\section*{Model and conventions}

I want the change that vacuum polarisation makes in the diamagnetic shielding of a nucleus, and its scaling with nuclear charge, principal quantum number and nuclear radius. I use Hartree atomic units with $\mu_0/4\pi=\alpha^2$, in which the reduced Compton wavelength of the electron is $\alpha$. The model is one spinless electron in an $ns$ state of an infinitely heavy point nucleus,
\begin{equation}
H=\frac{p^2}{2}-\frac{Z}{r}+V(r),
\end{equation}
with a local spherical perturbation $V$ that I keep to first order.

A uniform field has the vector potential $\mathbf A_B=\tfrac12\mathbf B\times\mathbf r$, and the nuclear dipole has $\mathbf A_\mu=-\alpha^2\boldsymbol\mu\times\nabla(1/r)$. The terms linear in either potential are proportional to the orbital angular momentum and annihilate an $s$ state. The cross term $\mathbf A_B\cdot\mathbf A_\mu$, averaged over directions, gives the energy $\sigma\,\boldsymbol\mu\cdot\mathbf B$ with
\begin{equation}\label{eq:lamb}
\sigma=\frac{\alpha^2}{3}\Big\langle -r\frac{d}{dr}\frac1r\Big\rangle=\frac{\alpha^2}{3}\Big\langle\frac1r\Big\rangle .
\end{equation}
Positive $\sigma$ weakens the field at the nucleus. By shielding I mean this Lamb term; spin-dependent terms and the electron self-energy are outside the model.

\section*{The interchange}

I replace $V$ by $\epsilon V$. The level $E(Z,\epsilon)$ is nondegenerate among the $s$ states, so the Hellmann--Feynman theorem gives $\partial E/\partial Z=-\langle1/r\rangle$ and $\partial E/\partial\epsilon=\langle V\rangle$. At $\epsilon=0$ the energy is $-Z^2/2n^2$, and the unperturbed shielding is $\sigma_0=\alpha^2Z/3n^2$. Equating the two mixed second derivatives gives
\begin{equation}\label{eq:inter}
\delta\Big\langle\frac1r\Big\rangle=-\frac{\partial\langle V\rangle_0}{\partial Z}\bigg|_{V\ \mathrm{fixed}},
\end{equation}
where the subscript marks the unperturbed state. The derivative acts on the wave function and leaves $V$ alone. I therefore write $Z_s$ for the charge that appears inside $V$, and set $Z_s=Z$ after differentiating.

For a contact term $V=c\,\delta^3(\mathbf r)$ the expectation value is $cZ^3/\pi n^3$, so
\begin{equation}\label{eq:contact}
\delta\Big\langle\frac1r\Big\rangle=-\frac{3cZ^2}{\pi n^3},\qquad
\delta\sigma=-\frac{\alpha^2cZ^2}{\pi n^3},\qquad
\frac{\delta\sigma}{\sigma_0}=-\frac{3cZ}{\pi n}.
\end{equation}
An attractive contact term increases the shielding.

I check the factor 3 on the $1s$ state. With $\psi=\psi_0(1+f)$, the first-order equation $(H_0-E_0)f\psi_0=(\langle V\rangle_0-V)\psi_0$ is solved by
\begin{equation}
f=\frac{c}{2\pi}\Big(-\frac1r+2Z\ln r+2Z^2r\Big)+\mathrm{const}.
\end{equation}
In $\delta\langle1/r\rangle=2\langle f\,(1/r-Z)\rangle_0$ the constant drops out and each of the three terms contributes $-cZ^2/\pi$, in agreement with Eq.~\eqref{eq:contact}.

\section*{Dimensional analysis}

The strength $c$ is an energy times a volume, which in atomic units is a length. The orbital length is $1/Z$, so the expansion parameter is $cZ$, and I require $|c|Z\ll1$. To lowest order in $Z_s\alpha$, the vacuum-polarisation potential is of order $\alpha$ times the Coulomb potential $Z_s/r$, cut off at $r\sim\alpha$. Its volume integral is then $c=C\alpha^3Z_s$ with a dimensionless $C$, and Eq.~\eqref{eq:contact} fixes the order of its shielding term:
\begin{equation}\label{eq:order}
\delta\sigma=-\frac{C}{\pi n^3}\,\alpha^2x^3,\qquad x=Z\alpha .
\end{equation}

For vacuum polarisation I take the Uehling potential,
\begin{equation}
U(r)=-\frac{2\alpha Z_s}{3\pi r}\int_1^\infty w(t)\,e^{-2tr/\alpha}\,dt,\qquad
w(t)=\Big(1+\frac{1}{2t^2}\Big)\frac{\sqrt{t^2-1}}{t^2}.
\end{equation}
The substitution $u=1/t$ turns the moments $M_k=\int_1^\infty w\,t^{-k}dt$ into beta integrals, with
\begin{equation}
M_2=\frac25,\qquad M_3=\frac{5\pi}{64},\qquad M_4=\frac{6}{35}.
\end{equation}
The volume integral of $U$ is $-\tfrac23\alpha^3Z_sM_2$. Hence $C=-4/15$, and the contact value for $1s$ is
\begin{equation}\label{eq:uc}
\delta\sigma_c=+\frac{4}{15\pi}\,\alpha^2(Z\alpha)^3 .
\end{equation}

In the scaled radius $\xi=Zr$, the operator $H/Z^2$ contains the Coulomb term $-1/\xi$ and the perturbation $-(2\alpha/3\pi\xi)\int w\,e^{-2t\xi/x}dt$. It follows that $\delta\sigma/\sigma_0$ is $\alpha$ times a function of $x$ and $n$. Here $x$ is the range of the potential divided by the orbital length, and the contact value is the limit $x\to0$.

\section*{Finite range in the $1s$ state}

The $1s$ density gives $\langle e^{-\lambda r}/r\rangle_0=4Z^3/(2Z+\lambda)^2$, so
\begin{equation}
\langle U\rangle_0=-\frac{2\alpha^3Z_sZ^3}{3\pi}\int_1^\infty\frac{w(t)\,dt}{(t+Z\alpha)^2}.
\end{equation}
Applying Eq.~\eqref{eq:inter}, I find
\begin{equation}\label{eq:F}
\delta\sigma=\delta\sigma_c\,F(x),\qquad
F(x)=\frac56\int_1^\infty w(t)\,\frac{3t+x}{(t+x)^3}\,dt,\qquad
\frac{\delta\sigma}{\sigma_0}=\frac{4\alpha}{5\pi}\,x^2F(x).
\end{equation}
The kernel is positive, and its $x$ derivative $-(8t+2x)/(t+x)^4$ is negative. Thus $F$ falls monotonically from $F(0)=1$, and Eq.~\eqref{eq:uc} is an upper bound within this model.

\subsection*{Small $x$}

The kernel expands as $3/t^2-8x/t^3+15x^2/t^4-\dots$, which converges for $x<1$ because $t\ge1$. Inserting the moments gives
\begin{equation}\label{eq:small}
F(x)=1-\frac{25\pi}{48}\,x+\frac{15}{7}\,x^2+O(x^3).
\end{equation}
The linear term comes from the cusp: the density has already dropped within the range of $U$.

\subsection*{Large $x$}

For a bound particle of mass $m$, in electron masses, the scaling $\xi=mZr$ gives the same relative change with $x=mZ\alpha$. A heavy particle therefore reaches $x\gg1$ while $Z\alpha$ stays small.

I write $\tfrac65x^2F=\int_1^\infty w\,K(t/x)\,dt$ with $K(s)=(1+3s)/(1+s)^3=1-3s^2+O(s^3)$, and split $w$ into $1/t$ and a remainder. The first piece integrates to
\begin{equation}
\ln(1+x)-\frac{x}{(1+x)^2}=\ln x+\frac{3}{2x^2}+O(x^{-3}).
\end{equation}
The remainder falls as $t^{-5}$, so I may expand $K$ under its integral, using
\begin{equation}\label{eq:rem}
\int_1^\infty\Big(w-\frac1t\Big)dt=\ln2-\frac56,\qquad
\int_1^\infty\Big(w-\frac1t\Big)t^2\,dt=-\frac14 .
\end{equation}
Together these give
\begin{equation}\label{eq:large}
\frac{\delta\sigma}{\sigma_0}=\frac{2\alpha}{3\pi}\Big[\ln2x-\frac56+\frac{9}{4x^2}+O(x^{-3})\Big].
\end{equation}
The orbit now lies inside the polarisation cloud, and the relative change grows logarithmically instead of as $x^2$. First order in $U$ requires $(2\alpha/3\pi)\ln2x\ll1$.

\subsection*{The crossover}

The linear term of Eq.~\eqref{eq:small} equals the leading one at $x=48/25\pi=0.611$, which for an electron is $Z=83.8$. From the full integral, $F=1/2$ at $x=0.525$, or $Z=72.0$; I take this as the crossover. The local exponent
\begin{equation}
\nu=\frac{d\ln\delta\sigma}{d\ln Z}=3+\frac{xF'(x)}{F(x)}
\end{equation}
starts as $3-25\pi x/48$. By Eq.~\eqref{eq:large} it tends to 1 at large $x$, as $1+1/(\ln2x-\tfrac56)$.

\section*{Principal quantum number}

The power series solution of the radial equation is proportional to $1-Zr+(2n^2+1)(Zr)^2/6n^2+\dots$, and its square gives
\begin{equation}
|\psi_{ns}|^2=\frac{Z^3}{\pi n^3}\sum_kb_k(Zr)^k,\qquad b_0=1,\quad b_1=-2,\quad b_2=\frac{5n^2+1}{3n^2}.
\end{equation}
In Eq.~\eqref{eq:inter} the term of order $k$ acquires a factor $k+3$ from the derivative. The radial integral against $U$ supplies $(k+1)!\,2^{-k}M_{k+2}$. Writing $\delta\sigma=\delta\sigma_cF_n/n^3$, I obtain
\begin{equation}
F_n=\frac56\sum_kb_k\,(k+3)\,\frac{(k+1)!}{2^k}\,M_{k+2}\,x^k
=1-\frac{25\pi}{48}\,x+\frac{5(5n^2+1)}{14n^2}\,x^2+O(x^3).
\end{equation}
The first range correction is the same for every $ns$ state. The second coefficient moves from $15/7$ at $n=1$ to $25/14$ at large $n$, with a correction $5/14n^2$. At small $x$ the absolute change therefore falls as $n^{-3}$ and the relative change as $n^{-1}$.

\section*{Nuclear radius}

I now spread the nuclear charge uniformly over a sphere of radius $R$, with $ZR\ll1$. The dipole remains a point, and I drop cross terms between the size effect and $U$. The added potential vanishes outside the sphere, and inside it is
\begin{equation}
V_N=Z_s\Big(\frac1r-\frac{3R^2-r^2}{2R^3}\Big),\qquad
c_N=\int V_N\,d^3r=\frac{2\pi}{5}Z_sR^2 .
\end{equation}
This is a repulsive contact term, and Eq.~\eqref{eq:contact} gives $\delta\sigma_N=-\tfrac25\alpha^2Z^3R^2/n^3$. For $1s$ the sum of the two effects is
\begin{equation}\label{eq:cross}
\delta\sigma+\delta\sigma_N=\delta\sigma\Big(1-\frac{R^2}{R_\times^2}\Big),\qquad
R_\times=\alpha\sqrt{\frac{2\alpha F(x)}{3\pi}} .
\end{equation}
For $R\ll R_\times$ the radiative term leads, with relative correction $-R^2/R_\times^2$. For $R\gg R_\times$ the size term leads, with relative correction $-R_\times^2/R^2$. The sum changes sign at $R_\times$. As $x\to0$ both terms scale as $Z^3/n^3$ at fixed $R$, so the crossover radius tends to $15.2$ fm, independent of $Z$ and $n$.

\section*{A Dirac orbital}

For a $1s$ electron, $x$ is also the ratio of the root-mean-square velocity $\langle p^2\rangle_0^{1/2}=Z$ to the speed of light $1/\alpha$. To isolate that role I return to a point nucleus and use the Dirac $1s$ state, with $x<1$. The derivative $\partial H/\partial Z$ is still $-1/r$, so Eq.~\eqref{eq:inter} holds. Since I derived Eq.~\eqref{eq:lamb} for a Schr\"odinger particle, $(\alpha^2/3)\,\delta\langle1/r\rangle$ here measures the sensitivity of my estimate to the orbital and is not the Dirac shielding.

With $\gamma=\sqrt{1-x^2}$ the radial probability is proportional to $r^{2\gamma}e^{-2Zr}$. This gives $\langle1/r\rangle_0=Z/\gamma$ and
\begin{equation}\label{eq:ud}
\langle U\rangle_0=-\frac{2\alpha Z_s}{3\pi}\,\frac{Z}{\gamma}\int_1^\infty w\,q^{2\gamma}\,dt,\qquad q=\frac{x}{x+t}.
\end{equation}
The derivative must also act on $\gamma$, through $d\gamma/dx=-x/\gamma$. The result is $(\alpha^2/3)\,\delta\langle1/r\rangle=\delta\sigma_cF_D$ with
\begin{equation}\label{eq:FD}
F_D=\frac{5}{6x^2\gamma}\int_1^\infty w\,q^{2\gamma}\Big[\frac{1}{\gamma^2}+\frac{2\gamma t}{x+t}-\frac{2x^2}{\gamma}\ln q\Big]dt .
\end{equation}

At small $x$, $q^{2\gamma}\simeq q^2(1-x^2\ln q)$ supplies a relative term $x^2\ln(1/x)$. The logarithm in the bracket supplies a further $\tfrac23x^2\ln(1/x)$, so
\begin{equation}
F_D-F=\frac53\,x^2\ln\frac1x+O(x^2).
\end{equation}
The linear range correction thus comes first, and relativity opposes it. The full range correction $F-1$ and the relativistic correction $F_D-F$ cancel, so that $F_D=1$, at $x=0.350$, or $Z=48.0$.

As $x\to1$, the $1/t$ tail of $w$ and Eq.~\eqref{eq:rem} make the integral in Eq.~\eqref{eq:ud} equal to $1/2\gamma+\ln2-\tfrac56+O(\gamma)$. Differentiating gives
\begin{equation}
F_D=\frac{5}{6\gamma^4}\Big[1+\Big(\ln2-\frac56\Big)\gamma+O(\gamma^2)\Big].
\end{equation}
The relative change of $\langle1/r\rangle$ then grows as $2\alpha/3\pi\gamma^3$. First order in $U$ requires $\gamma\gg(2\alpha/3\pi)^{1/3}=0.116$.

\section*{Polarisation of the dipole field}

So far the loop has acted on the orbital. It also multiplies the Fourier transform of the field of any static charge or current by a common function of momentum, equal to one at zero momentum. The uniform field is unchanged, while $1/r$ in $\mathbf A_\mu$ becomes $1/r+\phi$ with $\phi=-U/Z_s$.

By Eq.~\eqref{eq:lamb} this adds $\delta\sigma_\mu=(\alpha^2/3)\langle-r\phi'\rangle_0$. A Schr\"odinger $ns$ density is $Z^3$ times a function of $Zr$, so $(3+r\partial_r)|\psi|^2=Z\partial_Z|\psi|^2$. Integration by parts then gives
\begin{equation}
\delta\sigma_\mu=\frac{\alpha^2}{3}\,Z\,\frac{\partial\langle\phi\rangle_0}{\partial Z}
=-\frac{\alpha^2}{3}\,\frac{\partial\langle U\rangle_0}{\partial Z}\bigg|_{Z_s=Z}=\delta\sigma .
\end{equation}
In the Schr\"odinger model with a point nucleus, the orbital part obtained by interchange is therefore half of the Uehling correction to the Lamb term, for every $x$ and $n$.

\section*{Numbers for mercury and lead}

I evaluate the formulas for one $1s$ electron bound to each nucleus. For the size term I assume a model radius $R=7.0$ fm for both, which gives $ZR=0.011$ at the larger charge. Shieldings are in parts per million (ppm).

\begin{center}
\begin{tabular}{lrr}
\hline
 & Hg & Pb\\
\hline
$Z$ & $80$ & $82$\\
$x$ & $0.584$ & $0.598$\\
$\gamma$ & $0.812$ & $0.801$\\
$\sigma_0$ (ppm) & $1420$ & $1456$\\
contact value $\delta\sigma_c$ (ppm) & $0.899$ & $0.968$\\
$F$ & $0.470$ & $0.463$\\
orbital part $\delta\sigma$ (ppm) & $0.423$ & $0.448$\\
$\delta\sigma/\sigma_0$ (per cent) & $0.0298$ & $0.0308$\\
exponent $\nu$ & $2.39$ & $2.38$\\
$\delta\sigma+\delta\sigma_\mu$ (ppm) & $0.845$ & $0.896$\\
size term $\delta\sigma_N$ (ppm) & $-0.191$ & $-0.206$\\
$R_\times$ (fm) & $10.4$ & $10.3$\\
$F_D$ & $1.71$ & $1.81$\\
$\delta\sigma_cF_D$ (ppm) & $1.54$ & $1.75$\\
\hline
\end{tabular}
\end{center}

Both nuclei lie past the crossover $F=1/2$, and the local exponent is already below the contact value 3. Cutting Eq.~\eqref{eq:small} after its linear term would give $F=0.045$ for mercury in place of $0.470$, so I need the full integral of Eq.~\eqref{eq:F} here.

The assumed radius lies below $R_\times$, and the size term cancels a fraction $0.45$ of the orbital part for mercury and $0.46$ for lead. These fractions and Eq.~\eqref{eq:cross} belong to the Schr\"odinger model, because the Dirac density makes $\langle V_N\rangle_0$ scale as $R^{2\gamma}$ instead of $R^2$.

The Dirac orbital raises $\delta\langle1/r\rangle$ by the factor $F_D/F$, which is $3.6$ for mercury and $3.9$ for lead. The contact, finite-range and Dirac-orbital estimates of the orbital part are all positive and lie within a factor of three of one ppm per $1s$ electron, the size that $(4/15\pi)\,\alpha^2(Z\alpha)^3$ sets for these two nuclei.

The Schrödinger and Dirac estimates fall together below the contact value at small $x$ and then part: $F$ keeps falling, through $1/2$ at $x=0.525$, while $F_D$ turns upward and passes 1 at $x=0.350$. The figure shows both against $x=Z\alpha$ for a $1s$ electron and a point nucleus, together with Eq.~\eqref{eq:small} cut after its linear term. At mercury, $x=0.584$, the two estimates lie on opposite sides of the contact value, and the linear approximation has dropped almost to zero.

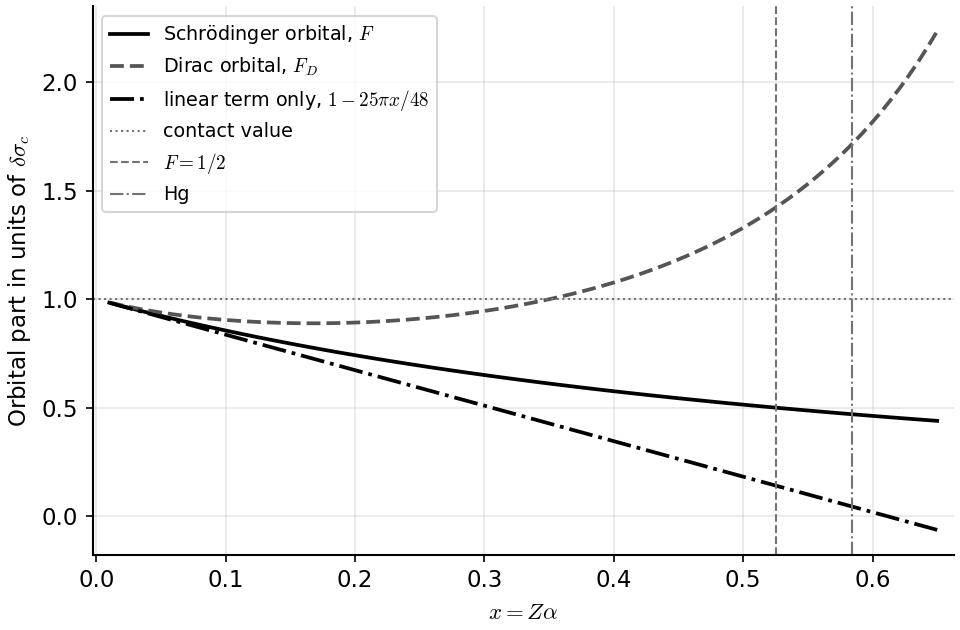

